\section*{Magnetic monopoles in a model of Dy$_2$Ge$_2$O$_7$ with strong pairing}

\subsection*{Problem}

Model the Dy moments of Dy$_2$Ge$_2$O$_7$ as Ising dipoles $\mu S_i\hat{\mathbf e}_i$, $S_i=\pm1$, on a pyrochlore lattice. The tetrahedron centres form a diamond lattice with sublattices A and B. Each spin sits midway between two neighbouring centres, and $\hat{\mathbf e}_i$ points from A to B. Exchange contributes $(J/3)S_iS_j$ for each nearest-neighbour pair. All parameters are assumed, so the results belong to the model:

\begin{itemize}
\item moment $\mu=10\,\mu_B$;
\item nearest-neighbour spin distance $a=0.35$ nm;
\item exchange $J/k_B=-5$ K.
\end{itemize}

The dumbbell model replaces each dipole by two poles at the adjacent centres, and chooses the on-site energy so that the nearest-neighbour coupling is that of exchange plus point dipoles. Find

\begin{enumerate}
\item the monopole charge $Q$;
\item the contact energy $u$, which is the size of the attraction between opposite monopoles on adjacent centres;
\item the cost $\Delta$ of an isolated monopole, and the share of $2\Delta$ that pairing returns;
\item the energy needed to move a contact pair one step apart.
\end{enumerate}

\subsection*{Solution}

\textbf{Step 1: charge.} Poles $\pm q$ a distance $a_d$ apart must reproduce the moment $\mu$. \emph{Predict $q$, and then the charge that one spin flip leaves on a centre.}

The first condition gives $q=\mu/a_d$. Two axes meeting at a centre satisfy $\hat{\mathbf e}_i\cdot\hat{\mathbf e}_j=-1/3$, and the spins lie at distance $a_d/2$ from it, so
\begin{equation}
a=\frac{a_d}{2}\,|\hat{\mathbf e}_j-\hat{\mathbf e}_i|=\sqrt{\frac23}\,a_d .
\end{equation}
Hence $a_d=0.4287$ nm. A two-in, two-out centre is neutral. Flipping one of its spins turns a pole $\pm q$ into $\mp q$, so the two centres that share the spin acquire opposite charges of size
\begin{equation}
Q=2q=\frac{2\mu}{a_d}=46.7\ \mu_B/\mathrm{nm}.
\end{equation}

\textbf{Step 2: Coulomb law.} All poles on one centre have the same distance $r$ to all poles on another. \emph{What does their energy depend on?}

It depends on the total charges:
\begin{equation}
V(r)=\frac{\mu_0Q_1Q_2}{4\pi r}.
\end{equation}
This sum includes the two poles of a single spin, which add a constant because $S_i^2=1$. Define the dipolar scale
\begin{equation}
D=\frac{\mu_0\mu^2}{4\pi a^3},\qquad \frac{D}{k_B}=1.453\ \mathrm{K}.
\end{equation}
At contact, $r=a_d$, and
\begin{equation}
u=\frac{\mu_0Q^2}{4\pi a_d}=4D\left(\frac{a}{a_d}\right)^3=\frac83\sqrt{\frac23}\,D,
\qquad \frac{u}{k_B}=3.164\ \mathrm{K}.
\end{equation}

\textbf{Step 3: on-site energy.} Let two poles $q_i,q_j$ on the same centre have energy $v_0q_iq_j$. \emph{Before reading on, list the four pole pairs of two neighbouring spins.}

One pair shares the centre, two pairs are $a_d$ apart with the opposite sign, and the outer poles are $a_d\sqrt{8/3}=2a$ apart. With $\mu_0q^2/4\pi=\frac23Da$, the coefficient of $S_iS_j$ is
\begin{equation}
v_0q^2-\frac43\sqrt{\frac23}\,D+\frac D3 .
\end{equation}
For point dipoles, with $\hat{\mathbf r}$ the unit vector between the spins, the coefficient is
\begin{equation}
D\left[\hat{\mathbf e}_i\cdot\hat{\mathbf e}_j-3(\hat{\mathbf e}_i\cdot\hat{\mathbf r})(\hat{\mathbf e}_j\cdot\hat{\mathbf r})\right]
=D\left[-\frac13+2\right]=\frac{5D}{3}.
\end{equation}
Exchange adds $J/3$. Equating the two descriptions gives
\begin{equation}
v_0q^2=\frac J3+\frac43\left(1+\sqrt{\frac23}\right)D .
\end{equation}

\textbf{Step 4: creation energy.} \emph{Predict how the on-site energy depends on the total charge $Q_c$ of a centre.}

Summing over its six pole pairs gives $\frac12v_0(Q_c^2-4q^2)$. Relative to a neutral centre, $Q_c=\pm2q$ therefore costs $2v_0q^2$:
\begin{equation}
\Delta=\frac{2J}{3}+\frac83\left(1+\sqrt{\frac23}\right)D .
\end{equation}
Numerically,
\begin{equation}
\frac{\Delta}{k_B}=(-3.333)\ \mathrm{K}+7.038\ \mathrm{K}=3.705\ \mathrm{K}.
\end{equation}

\textbf{Step 5: pairing.} \emph{Does a single flip cost $2\Delta$?}

No: it creates the monopoles in contact, so
\begin{equation}
\frac{E_{\mathrm{pair}}}{k_B}=\frac{2\Delta-u}{k_B}=4.246\ \mathrm{K}.
\end{equation}
The attraction returns a share $u/2\Delta=0.427$ of the cost of two isolated monopoles. With $J=0$ the share would be 0.225. Negative $J$ lowers $\Delta$ and leaves $u$ unchanged, which strengthens pairing relative to the creation cost.

Two isolated monopoles cost more than a contact pair by the same energy $u$ at every $J$, while both costs fall as $J$ becomes more negative. The figure shows these energies, divided by $k_B$, against $J/k_B$ for fixed $\mu=10\,\mu_B$ and $a=0.35$ nm, with the model's $J/k_B=-5$ K marked. Where the curves of $2\Delta-u$ and $u$ cross, pairing returns half of $2\Delta$.

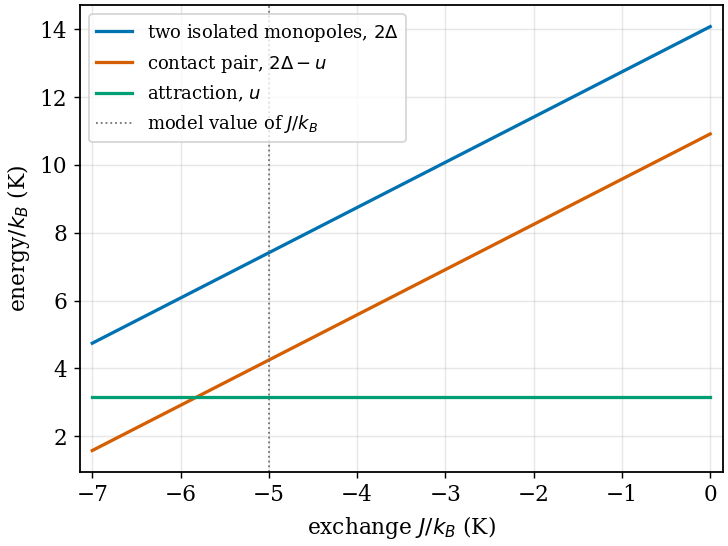

\textbf{Step 6: one step apart.} Flipping a further spin can move one monopole to a centre at distance $2a$ from the other. \emph{Which energy terms change?}

Both charges keep their size, so the on-site terms cancel and the Coulomb term remains:
\begin{equation}
\frac{\delta E}{k_B}=\frac{u}{k_B}\left(1-\frac{a_d}{2a}\right)
=\frac{u}{k_B}\left(1-\sqrt{\frac38}\right)=1.226\ \mathrm{K}.
\end{equation}
Complete separation of the contact pair costs $u/k_B=3.164$ K.